Why is the magnetic shielding of a closed-shell atom a derivative of its energy with respect to Z?

Shielding is a second-order property, so I expected it to need a sum over excited states or a set of response equations. Yet Lamb's formula for a closed-shell atom, σ = (α²/3)⟨Σ 1/rᵢ⟩ in atomic units, is a plain ground-state average, and it can be rewritten as σ = −(α²/3) dE/dZ. Where did the response of the wave function go, where does the factor 1/3 come from, and what is held fixed in the derivative? How do I get numbers for the isoelectronic ions F⁻, Na⁺ and Mg²⁺ by hand?

Answer

The wave function has no first-order response when the vector potential is centred on the nucleus. The 1/3 is a factor 1/2 from the vector potential times a factor 2/3 from an angular average. The derivative is taken at fixed electron number. The problems below prove these statements in turn and then apply them to your three ions.

Premises and conventions

The atom or ion is free and has N nonrelativistic electrons, each of charge −e and mass mₑ. Its nucleus is a point charge Ze fixed at the origin. The field-free Hamiltonian H₀ has a bound, nondegenerate ground state Ψ₀ of energy E, with total orbital angular momentum L = 0 and total spin S = 0. This state is invariant under rotations, so its electron number density ρ(r), normalised to N, is spherical.

The applied field B is static and uniform, and we work to first order in it. The shielding σ is defined by B′ = −σB, where B′ is the field that the induced current produces at the nucleus. A positive σ therefore means a weakened field. Shieldings are quoted in ppm, that is, in units of 10⁻⁶. Problems 1 to 4 use SI units.

Problem 1. Show that the wave function does not change to first order in B.

Solution. Choose the vector potential A = (1/2) B × r. It has no divergence, so A·p = p·A = (1/2) B·(r × p). Expanding the kinetic energy (p + eA)²/(2mₑ) of each electron and adding the spin Zeeman term, with g the positive electron g-factor, gives

H = H₀ + H₁ + (e²/8mₑ) Σᵢ (B × rᵢ)²,
H₁ = (e/2mₑ) B·(L + gS).   (1)

The first-order change of the wave function is a sum over the excited states Ψₘ, continuum included:

Ψ₁ = Σₘ Ψₘ ⟨Ψₘ|H₁|Ψ₀⟩/(E − Eₘ).

Every component of L and of S annihilates a state with L = S = 0. Hence H₁Ψ₀ = 0, every numerator vanishes, and Ψ₁ = 0. The sum over excited states that you expected is present, and it is zero term by term.

Problem 2. Find the induced current density, and show that it does not depend on the point about which A is centred.

Solution. The velocity operator is (p + eA)/mₑ. The electric current thus has a part from p and a part from A, and the curl of the spin magnetisation adds a third part.

The parts from p and from the spin are odd under time reversal. Since Ψ₀ is nondegenerate, time reversal maps it onto itself up to a phase, so both parts vanish at B = 0. They remain zero to first order because Ψ₁ = 0. The part from A is already linear in B and can be evaluated with the unperturbed density:

j = −(e²/mₑ) ρ A = −(e²/2mₑ) ρ B × r.   (2)

This is the Larmor current. It equals −eρ ω × r, the current of a charge cloud rotating rigidly with angular velocity ω = eB/(2mₑ). It conserves charge, because B × r has no divergence and is perpendicular to the radial vector ∇ρ.

Now centre the potential on a point R. This adds the constant vector w = −(1/2) B × R to A. The new ground state is the old one multiplied by exp(−ie w·Σᵢ rᵢ/ħ). Acting on this phase, each pᵢ produces −ew, which cancels the added +ew in pᵢ + eA. With the shifted centre the wave function does respond, but the total current is still (2).

Problem 3. Compute the field of this current at the nucleus.

Solution. The Biot–Savart law, evaluated at the origin, reads

B′ = (μ₀/4π) ∫ (r × j)/r³ d³r.

Insert (2) and use r × (B × r) = r²B − (r·B) r:

B′ = −(μ₀e²/8πmₑ) ∫ ρ [r²B − (r·B) r]/r³ d³r.

Take B along z. The components of the bracket perpendicular to B vanish on integration over the azimuth. The component along B is r²B sin²θ, and the average of sin²θ over a sphere is 2/3. So B′ is antiparallel to B for any direction of the field, and σ is a scalar:

σ = (μ₀e²/12πmₑ) ∫ (ρ/r) d³r = (μ₀e²/12πmₑ) ⟨Σᵢ 1/rᵢ⟩.   (3)

With the fine-structure constant α = e²/(4πε₀ħc), the Bohr radius a₀ = 4πε₀ħ²/(mₑe²) and μ₀ε₀c² = 1, we have μ₀e²/(4πmₑ) = α²a₀. Therefore

σ = (α²/3) U,   U = ⟨Σᵢ a₀/rᵢ⟩.   (4)

This is Lamb's formula. Since U is positive, the induced current weakens the field at the nucleus.

Problem 4. Recover the same result as a mixed second derivative of the energy.

Solution. Put a point magnetic moment M on the nucleus. Its energy in the local field is −M·(B + B′) = −M·B + σ M·B. The first term is that of the bare nucleus. For M parallel to B, σ is therefore the derivative ∂²E/∂M∂B of the electronic energy at M = B = 0.

The moment adds the vector potential Aₙ = (μ₀/4π) M × r/r³ and also couples to the electron spins. An energy proportional to both M and B can arise in two ways. One is second-order perturbation theory, with one operator linear in M and the other equal to H₁. This contribution vanishes because H₁Ψ₀ = 0. The other is the expectation value of the cross term in the kinetic energy,

(e²/mₑ) Σᵢ A(rᵢ)·Aₙ(rᵢ) = (μ₀e²/8πmₑ) Σᵢ [(M·B) rᵢ² − (M·rᵢ)(B·rᵢ)]/rᵢ³.

The spherical average of the bracket is (2/3)(M·B) rᵢ². The coefficient of M·B is then (μ₀e²/12πmₑ)⟨Σᵢ 1/rᵢ⟩, in agreement with (3).

Problem 5. Express the shielding through the dependence of the field-free energy on Z.

Solution. From here on we use atomic units, with lengths in a₀ and energies in hartree. The current (2) becomes j = −(1/2) ρ B × r, the average in (4) becomes U = ⟨Σᵢ 1/rᵢ⟩, and

H₀ = Σᵢ (−∇ᵢ²/2 − Z/rᵢ) + Σ(i<j) 1/rᵢⱼ.

Treat Z as a continuous parameter in this N-electron operator. For a normalised eigenstate, the terms of dE/dZ that contain the derivative of the wave function add up to E d⟨Ψ₀|Ψ₀⟩/dZ = 0. What remains is the Hellmann–Feynman theorem, dE/dZ = ⟨∂H₀/∂Z⟩ = −U. Thus

σ = −(α²/3) dE/dZ   at fixed N.   (5)

The number of electrons is fixed because it defines the operator being differentiated. The derivative therefore runs along an isoelectronic sequence.

The same relation holds for an optimised trial function. Let a normalised function depend on a parameter ζ and have no explicit dependence on Z. Its energy E(ζ, Z) has the total derivative

dE/dZ = ∂E/∂Z + (∂E/∂ζ) dζ/dZ.

At the optimum ∂E/∂ζ = 0, while ∂E/∂Z is −U evaluated with the trial function. So (4) and (5) give the same number for it.

Problem 6. Find the shielding of a one-electron ion in its ground state.

Solution. This ion has S = 1/2, so the singlet premise needs a replacement. We keep the spin in a fixed state quantised along B. The spin Zeeman term then shifts the energy without changing the state. The field of the spin at the nucleus does not vary to first order with the strength of B and is not counted in σ. The orbital is real and has L = 0, so the induced current is still (2).

The density is ρ = (Z³/π) exp(−2Zr), which gives

U = 4Z³ ∫ r exp(−2Zr) dr = Z.

Here and below, radial integrals run from 0 to ∞ unless other limits are stated. The energy E = −Z²/2 gives the same value, −dE/dZ = Z. Hence

σ = α²Z/3 = 17.75 Z ppm.   (6)

The argument extends to any hydrogenic orbital. For nuclear charge ζ and principal quantum number n, the energy is −ζ²/(2n²). The Hellmann–Feynman theorem, applied to the radial equation at fixed l, gives ⟨1/r⟩. Subtracting the potential energy −ζ⟨1/r⟩ from the total then gives the kinetic energy T:

⟨1/r⟩ = ζ/n²,   ⟨T⟩ = ζ²/(2n²).   (7)

Problem 7. Build a model for several electrons, and reduce its shielding to one repulsion constant.

Solution. We assume a single Slater determinant of filled subshells, made of hydrogenic orbitals that share one effective charge ζ. The orbitals are orthonormal because they are eigenfunctions of the same one-electron Hamiltonian. Filled subshells give L = S = 0. We define the model shielding by evaluating (4) with this determinant.

Let ν = Σᵢ 1/nᵢ², summed over the electrons. By (7), the kinetic energy is νζ²/2 and U = νζ. All lengths scale as 1/ζ, so the electron repulsion is Cζ, where C is its value at ζ = 1. The energy is

E(ζ, Z) = νζ²/2 − νZζ + Cζ.

Setting ∂E/∂ζ = 0 gives, for Z > C/ν,

ζ = Z − C/ν,   E = −(ν/2)(Z − C/ν)².   (8)

Both U = νζ and −dE/dZ now equal νZ − C, as Problem 5 requires. The model shielding is

σ = (α²/3)(νZ − C).   (9)

Problem 8. Evaluate the radial integral needed for C, and apply it to a two-electron ion.

Solution. The multipole expansion of the repulsion is 1/r₁₂ = Σₖ Kₖ Pₖ(cos γ). Here γ is the angle between the two position vectors, Pₖ is a Legendre polynomial, and for radii r and r′

Kₖ = min(r, r′)ᵏ/max(r, r′)ᵏ⁺¹.

Products of hydrogenic radial functions are polynomials times exponentials, so we define

Wₖ(a, b) = ∫∫ rᵏ⁺² r′ᵏ⁺² exp(−ar − br′) Kₖ dr dr′.

In the region r < r′ the integrand is r²ᵏ⁺² exp(−ar) r′ exp(−br′). Integration over r′ from r to ∞ turns the last two factors into (r/b + 1/b²) exp(−br). Integration over r then gives

(2k + 2)! [1/(b²(a + b)²ᵏ⁺³) + (2k + 3)/(b(a + b)²ᵏ⁺⁴)].

The region r > r′ gives the same expression with a and b exchanged. The sum is

Wₖ(a, b) = (2k + 2)! [a² + (2k + 3)ab + b²]/[a²b²(a + b)²ᵏ⁺³].   (10)

For the configuration 1s² we have ν = 2. The radial probability density at ζ = 1 is 4r² exp(−2r), and the angular integration selects k = 0. Hence C = 16 W₀(2, 2) = 5/8. Equations (8) and (9) become

ζ = Z − 5/16,   E = −(Z − 5/16)²,
σ = (2α²/3)(Z − 5/16).   (11)

For Li⁺, with Z = 3, the model gives 95.4 ppm. Two electrons without repulsion would give 106.5 ppm.

Problem 9. Find ν and C for the ten-electron configuration 1s²2s²2p⁶.

Solution. Two electrons have n = 1 and eight have n = 2, so ν = 2 + 8/4 = 4. At ζ = 1 the radial functions, normalised to ∫ u² dr = 1, are

u(1s) = 2r exp(−r),
u(2s) = r(1 − r/2) exp(−r/2)/√2,
u(2p) = r² exp(−r/2)/√24.

For subshells X and Y, define the direct and exchange integrals

Fᵏ(X,Y) = ∫∫ u(X; r)² u(Y; r′)² Kₖ dr dr′,
Gᵏ(X,Y) = ∫∫ u(X; r) u(Y; r) u(X; r′) u(Y; r′) Kₖ dr dr′.

The two coincide when X = Y. The repulsion in a determinant is the direct energy of all pairs minus the exchange energy of the pairs with equal spin. Summing over the magnetic quantum numbers of filled subshells with the addition theorem for spherical harmonics gives

C = (1/2) Σ q(X) q(Y) [F⁰(X,Y) − (1/2) Σₖ tₖ Gᵏ(X,Y)].   (12)

The outer sum runs over all ordered pairs of subshells, X = Y included, and q is the occupation number. The coefficient tₖ is the square of the 3j symbol with upper row l(X), k, l(Y) and lower row zero. Its nonzero values are t₀ = 1 for two s subshells, t₁ = 1/3 for s with p, and t₀ = 1/3 and t₂ = 2/15 for p with p. With occupations 2, 2 and 6 this gives

C = F⁰(1s,1s) + F⁰(2s,2s) + 15 F⁰(2p,2p) − (6/5) F²(2p,2p)
  + 4 F⁰(1s,2s) − 2 G⁰(1s,2s)
  + 12 F⁰(1s,2p) − 2 G¹(1s,2p)
  + 12 F⁰(2s,2p) − 2 G¹(2s,2p).   (13)

All ten integrals follow from (10). Write ∂a and ∂b for the derivatives with respect to a and b. An extra factor r under the integral is produced by −∂a, and an extra r′ by −∂b. The factors 1 − r/2 and 1 − r′/2 of the 2s function are therefore produced by D = 1 + ∂a/2 and D′ = 1 + ∂b/2. Differentiating first and then inserting the arguments shown, we find

F⁰(1s,1s) = 16 W₀(2, 2) = 0.625000
F⁰(2s,2s) = (1/4) D²D′² W₀(1, 1) = 0.150391
F⁰(2p,2p) = (1/24²) ∂a²∂b² W₀(1, 1) = 0.181641
F²(2p,2p) = (1/24²) W₂(1, 1) = 0.087891
F⁰(1s,2s) = 2 D′² W₀(2, 1) = 0.209877
G⁰(1s,2s) = 2 DD′ W₀(3/2, 3/2) = 0.021948
F⁰(1s,2p) = (1/6) ∂b² W₀(2, 1) = 0.242798
G¹(1s,2p) = (1/6) W₁(3/2, 3/2) = 0.051212
F⁰(2s,2p) = (1/48) D²∂b² W₀(1, 1) = 0.162109
G¹(2s,2p) = (1/48) DD′ W₁(1, 1) = 0.087891

Inserting these in (13) gives C = 8.7708. The screening constant in (8) is C/4 = 2.1927.

Problem 10. For N = 2 and N = 10, compare the model shielding (9) with that of the ground state of H₀ as Z becomes large.

Solution. Rescale every coordinate as r → r/Z. The Hamiltonian becomes

H₀ = Z² [Σᵢ (−∇ᵢ²/2 − 1/rᵢ) + (1/Z) Σ(i<j) 1/rᵢⱼ].

The repulsion is now a perturbation of strength 1/Z. For N = 2 and N = 10 the electrons fill complete hydrogenic shells. The unperturbed ground state is then isolated and nondegenerate, and it is our determinant with ζ = 1. Its energy is −ν/2, and the first-order correction is C/Z. Nondegenerate perturbation theory gives

E = −νZ²/2 + CZ + η₂ + η₃/Z + …,

where η₂ and η₃ are the second- and third-order coefficients and do not depend on Z. Applying (5),

σ = (α²/3)(νZ − C + η₃/Z² + …).   (14)

The constant η₂ drops out on differentiation, so σ has no term in 1/Z. The model energy (8) has the constant −C²/(2ν) in place of η₂, and that constant drops out too. The model thus reproduces the term in Z and the constant term of the shielding, and the remainder is of order 1/Z² as Z → ∞.

Problem 11. Find the shieldings of F⁻, Na⁺ and Mg²⁺ and the induced fields at B = 10 T. Explain the trend, and check the value for Na⁺ from the three total energies.

Solution. We treat each ion as free and describe it by the determinant of Problem 9, so the numbers below are those of this model. With ν = 4, equations (8) and (9) give ζ = Z − C/4, E = −2ζ², U = 4ζ and

σ = (4α²/3)(Z − C/4) = 71.00 (Z − 2.1927) ppm.   (15)

The three nuclear charges are 9, 11 and 12, and B′ is antiparallel to B in each case.

Ion | Z | ζ | E (hartree) | U | σ (ppm) | size of B′ (mT)
F⁻ | 9 | 6.807 | -92.678 | 27.229 | 483.3 | 4.83
Na⁺ | 11 | 8.807 | -155.137 | 35.229 | 625.3 | 6.25
Mg²⁺ | 12 | 9.807 | -192.366 | 39.229 | 696.3 | 6.96

The shielding rises from the anion to the dication although the number of electrons stays the same. By (2), all three clouds rotate with the same angular velocity. A larger Z contracts the cloud, and by (4) each electron contributes in proportion to its ⟨1/r⟩.

Each unit of Z adds 4α²/3 = 71.0 ppm. The step from F⁻ to Na⁺, 142.0 ppm, is therefore twice the step from Na⁺ to Mg²⁺. By (9), electron repulsion lowers all three shieldings by the same amount, α²C/3 = 155.7 ppm. By (7), the two 1s electrons contribute 2ζ to U and the eight n = 2 electrons contribute another 2ζ, so the 1s pair supplies half of the model shielding.

Compared with the shielding 4α²Z/3 of ten electrons without repulsion, the model shielding (15) rises with the same slope but lies 155.7 ppm lower. The plot shows both against Z at fixed N = 10, with F⁻, Na⁺ and Mg²⁺ marked from left to right on the model line. The lowest line is the contribution of the 1s pair, which is half of the model value at every Z.

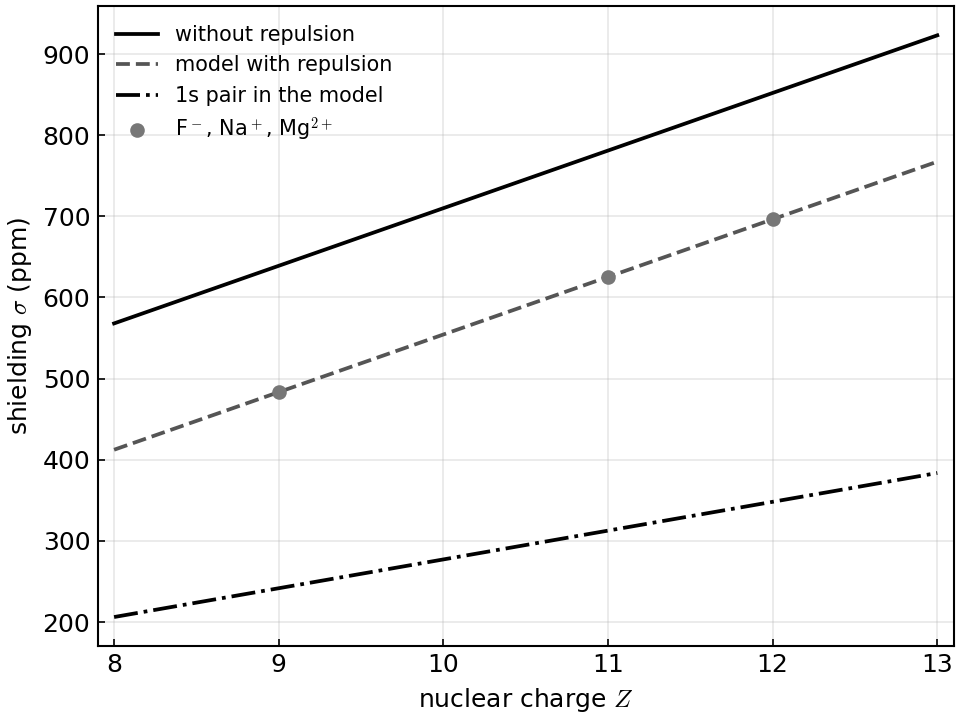

For the check, note that the model energy is quadratic in Z. With E′ and E″ its derivatives at Z = 11,

E(12) − E(11) = E′ + E″/2,
E(9) − E(11) = −2E′ + 2E″.

Eliminating E″ gives

E′ = [4E(12) − 3E(11) − E(9)]/6 = -35.229 hartree.

Equation (5) then gives σ(Na⁺) = −(α²/3)E′ = 625.3 ppm. The field-free energies of the three isoelectronic ions thus yield the same shielding as the Biot–Savart integral over the Larmor current of Na⁺.